# Response of the transverse-field Ising chain to field and exchange

A chain of magnetic adatoms is represented here by a model in which each atom is assumed to be a two-level system with Ising coupling to its neighbours. All results belong to this model. With Pauli matrices on a ring of an even number $N$ of sites,

$$H=-J\sum_{j=1}^N\sigma^z_j\sigma^z_{j+1}-h\sum_{j=1}^N\sigma^x_j,\qquad h=\tfrac12 g\mu_BB. \tag{1}$$

Here $J>0$ is the exchange energy, $B>0$ is the transverse field, and $\tfrac12g\mu_B\sigma^x$ is the moment along that field. We take zero temperature, measure lengths in lattice spacings and write $\lambda=h/J$. The polarisation $M=\langle\sigma^x\rangle$ and the susceptibility $\chi=\partial M/\partial h$ refer to $N\to\infty$.

## From spins to free fermions

The Jordan–Wigner transformation introduces fermions $c_j$, with $n_j=c_j^\dagger c_j$, through

$$\sigma^x_j=1-2n_j,\qquad \sigma^z_j=(c_j^\dagger+c_j)\prod_{l<j}(1-2n_l).$$

The strings of neighbouring sites cancel except for one factor, so that

$$\sigma^z_j\sigma^z_{j+1}=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}).$$

The bond that closes the ring has the same form if $c_{N+1}=-Pc_1$, where $P=\pm1$ is the eigenvalue of the conserved parity $\prod_j\sigma^x_j$.

For $P=1$, insert $c_j=N^{-1/2}\sum_k e^{ikj}c_k$ with $k=\pm\pi/N,\pm3\pi/N,\dots,\pm(N-1)\pi/N$. This gives

$$H=2\sum_{k>0}\begin{pmatrix}c_k^\dagger&c_{-k}\end{pmatrix}\begin{pmatrix}h-J\cos k&-iJ\sin k\\ iJ\sin k&J\cos k-h\end{pmatrix}\begin{pmatrix}c_k\\c_{-k}^\dagger\end{pmatrix}.$$

Define an angle by $\tfrac12\varepsilon_k\cos\theta_k=h-J\cos k$ and $\tfrac12\varepsilon_k\sin\theta_k=J\sin k$. The Bogoliubov fermions $\gamma_k=\cos(\theta_k/2)\,c_k-i\sin(\theta_k/2)\,c_{-k}^\dagger$ diagonalise each block:

$$H=\sum_k\varepsilon_k\left(\gamma_k^\dagger\gamma_k-\tfrac12\right),\qquad \varepsilon_k=2\sqrt{J^2+h^2-2Jh\cos k}. \tag{2}$$

The minimum of $\varepsilon_k$, at $k=0$, is the quasiparticle gap

$$\Delta=2|J-h|, \tag{3}$$

which closes at the critical field $B_c=J/(\tfrac12g\mu_B)$.

For $P=-1$ the wave numbers are multiples of $2\pi/N$. The modes $k=0$ and $k=\pi$ are unpaired and contribute $2(h\mp J)(n_k-\tfrac12)$. The lowest odd state has the mode $k=0$ occupied, and its energy is $-\tfrac12\sum_k\varepsilon_k+2\max(h-J,0)$. The sums over the two grids are midpoint and trapezoidal sums of a function smooth on $[0,2\pi]$, so their difference vanishes as $N\to\infty$. For $h>J$ the first excited level therefore lies $\Delta$ above the ground state. For $h<J$ the ground state is a doublet, and parity requires quasiparticles to be added in pairs, at a cost of at least $2\Delta$. Below, "gap" means $\Delta$.

The fermion correlations are Fourier transforms of $\cos\theta_k$ and $\sin\theta_k$, whose nearest singularities are the zeros of $\varepsilon_k$ at $k=\pm i\ln\lambda$. They thus decay over the length $\xi=1/|\ln\lambda|$. Near $\lambda=1$ we have $\xi\simeq|1-\lambda|^{-1}$ and $\Delta/J\simeq2/\xi$. The exponents defined by $\xi\propto|1-\lambda|^{-\nu}$ and $\Delta\propto\xi^{-z}$ are $\nu=z=1$.

## Ground-state response

Put $R=\tfrac12\varepsilon_k/J=|1-\lambda e^{ik}|$ and $m=4\lambda/(1+\lambda)^2$. Let $K$ and $E$ be the complete elliptic integrals $\int_0^{\pi/2}(1-m\sin^2\varphi)^{\mp1/2}d\varphi$. Then $\int_0^\pi R\,dk=2(1+\lambda)E$ and $\int_0^\pi dk/R=\frac{2}{1+\lambda}K$. The quasiparticle vacuum has the energy

$$\frac{E_0}{N}=-\frac J\pi\int_0^\pi R\,dk=-\frac{2}{\pi}J(1+\lambda)E.$$

The Hellmann–Feynman theorem gives $M=-\partial(E_0/N)/\partial h$, that is,

$$M=\frac1\pi\int_0^\pi\frac{\lambda-\cos k}{R}\,dk=\frac{(1+\lambda)E+(\lambda-1)K}{\pi\lambda}. \tag{4}$$

At $h=J$, $R=2\sin(k/2)$, and the integrals give $E_0/N=-4J/\pi$ and $M=2/\pi$. Differentiating again and integrating by parts,

$$J\chi=M'(\lambda)=\frac1\pi\int_0^\pi\frac{\sin^2k}{R^3}\,dk=\frac1{\pi\lambda}\int_0^\pi\frac{\cos k}{R}\,dk=\frac1{\pi\lambda^2}\left[\frac{1+\lambda^2}{1+\lambda}K-(1+\lambda)E\right]. \tag{5}$$

The first integral is positive, so $M$ rises with $\lambda$. Expanding $1/R$ binomially in the second, and using $R(1/\lambda)=R(\lambda)/\lambda$ in the first, we find

$$M'(\lambda)=\sum_{n=0}^\infty a_na_{n+1}\lambda^{2n}\quad(\lambda<1),\qquad M'(\lambda)=\lambda^{-3}M'(1/\lambda), \tag{6}$$

with $a_n=4^{-n}\binom{2n}{n}$. The coefficients are positive, so $M'$ rises below $\lambda=1$ and falls above it. As $\lambda\to1$, $E\to1$ and $K\simeq\ln(8/|1-\lambda|)$, so the susceptibility diverges logarithmically:

$$\chi\simeq\frac1{\pi J}\left[\ln\frac{8}{|1-\lambda|}-2\right]. \tag{7}$$

## Question

Assume $J_0$ = 0.2 meV and $g$ = 2, so that $B_c$ = 3.46 T. In the reference field $B_0$ = 3.0 T the chain has $\lambda_0$ = 0.868, $M_0$ = 0.496 and $M'(\lambda_0)$ = 0.806. Predict how $\Delta$, $M$ and $\chi$ respond to each of these separate changes, and then calculate them.

- **(a)** The field is raised to 3.3 T.
- **(b)** The field is raised to 4.5 T.
- **(c)** The exchange is raised to an assumed 0.22 meV at fixed field.
- **(d)** Exchange and field are both doubled.
- **(e)** The exchange is made antiferromagnetic, $J\to-J$.
- **(f)** The field is tuned towards $B_c$, taking $1-\lambda$ from 0.01 to 0.001.

## Prediction by reasoning

**(a)** The chain approaches the critical point from below. By (3), $\delta\Delta/\Delta=-[\lambda_0/(1-\lambda_0)]\,\delta B/B_0$, so the relative change of the field is amplified 6.59-fold and the gap falls by 66%. Since $M'$ rises along the way, $M$ grows by more than the linear estimate $M'(\lambda_0)\,\delta\lambda$ = 0.070. The susceptibility rises; the asymptotic form (7) estimates the increase of $J\chi$ as $\pi^{-1}\ln(\Delta_{\rm old}/\Delta_{\rm new})$ = 0.34.

**(b)** The gap closes at $B_c$, reopens, and regains its initial value at $2B_c-B_0$ = 3.91 T. The new field lies beyond this, so the gap ends larger, opposite in sign to the response in (a). The polarisation passes $2/\pi$ and thus gains more than 0.14. Because $1/\lambda$ = 0.768 is below $\lambda_0$, (6) shows that $\chi$ falls by a factor greater than $\lambda^3$ = 2.21.

**(c)** Stronger exchange lowers $\lambda$ and moves the chain away from the critical point. Now $\delta\Delta/\Delta=(1-\lambda_0)^{-1}\delta J/J_0$, so the gap grows by 76%. The polarisation falls, by less than the linear estimate 0.064, because $M'$ decreases along the way. In $\chi=M'/J$ the numerator falls and the denominator rises, so $\chi$ drops by a factor greater than 1.1.

**(d)** The Hamiltonian is doubled and keeps its eigenstates. Hence $M$ and $\xi$ are unchanged, $\Delta$ doubles and $\chi$ halves.

**(e)** Rotating every second spin by $\pi$ about $x$ reverses each $\sigma^z_j\sigma^z_{j+1}$ and preserves each $\sigma^x_j$. On a ring with even $N$ this maps $J$ to $-J$ in (1). Thus $\Delta$, $M$ and $\chi$ are unchanged, while the correlation $\langle\sigma^z_j\sigma^z_{j+r}\rangle$ acquires the factor $(-1)^r$.

**(f)** The gap shrinks tenfold and $\xi$ grows about tenfold. The susceptibility responds additively: by (7), $J\chi$ gains about $\pi^{-1}\ln(\Delta_{\rm old}/\Delta_{\rm new})$ = 0.733. The polarisation rises towards $2/\pi$ = 0.637.

## Calculation

Equations (3), (4) and (5), with $\xi=1/|\ln\lambda|$, give the following values.

| Case | $\lambda$ | $\Delta$ (meV) | $\xi$ | $M$ | $\chi$ (meV$^{-1}$) |
|---|---|---|---|---|---|
| Reference | 0.868 | 0.0527 | 7.08 | 0.496 | 4.03 |
| (a) | 0.955 | 0.0180 | 21.8 | 0.575 | 5.39 |
| (b) | 1.30 | 0.121 | 3.79 | 0.830 | 1.55 |
| (c) | 0.789 | 0.0927 | 4.23 | 0.436 | 3.20 |
| (d) | 0.868 | 0.105 | 7.08 | 0.496 | 2.02 |
| (f), start | 0.990 | 0.00400 | 99.5 | 0.618 | 7.56 |
| (f), end | 0.999 | 4.00 × 10⁻⁴ | 999.5 | 0.634 | 11.1 |

Case (e) repeats the reference row, with $\lambda=h/|J|$.

In (a), $M$ gains 0.079, above the linear estimate, and $J\chi$ gains 0.27, below the logarithmic estimate. In (b), the gap grows by a factor of 2.30, $M$ gains 0.33 and $\chi$ falls by a factor of 2.60. In (c), $M$ loses 0.059 and $\chi$ falls by a factor of 1.26. Each of these values respects the bound predicted for it.

In (f), $J\chi$ gains 0.715, close to the predicted 0.733, while $M$ gains 0.016. The logarithm in (7) is integrable, so the polarisation passes continuously through $B_c$, with a vertical tangent at the field where the gap closes.

The ratio $\lambda=h/J$ alone fixes $\Delta/J$, $M$ and $J\chi$, which are plotted from (3), (4) and (5), with the reference value $\lambda_0$ = 0.868 and cases (a) and (b) marked. The polarisation rises throughout, whereas the gap closes and reopens at $\lambda=1$, where the susceptibility has its logarithmic divergence, drawn as a peak of finite height. Case (a) lies on the rising side of this peak, while (b) lies far enough beyond it that the gap is larger and the susceptibility smaller than at $\lambda_0$.

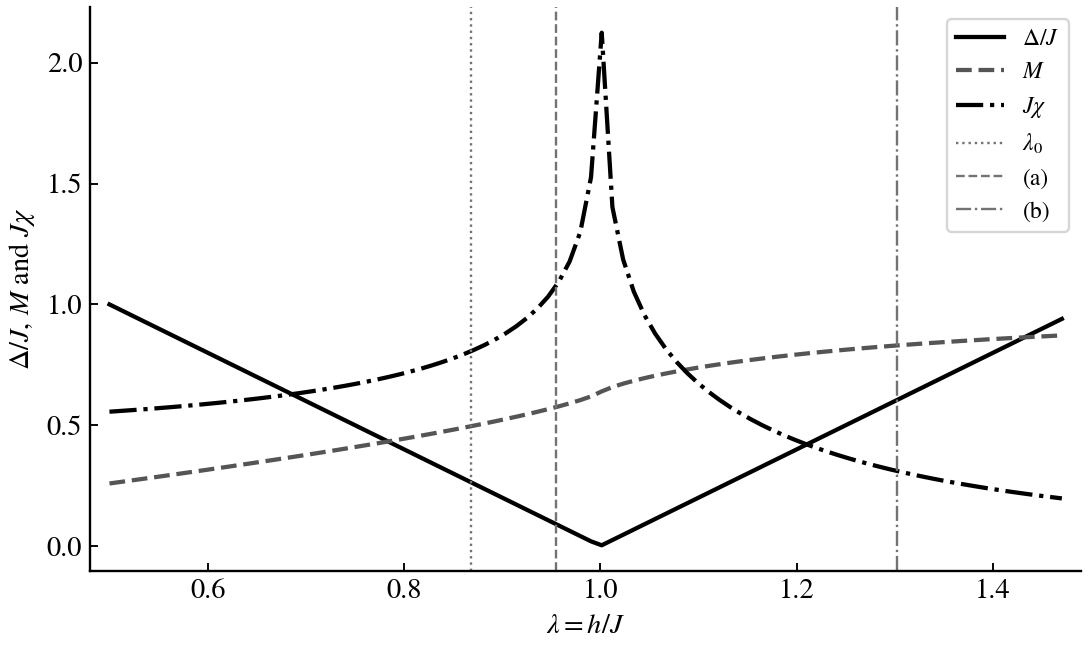

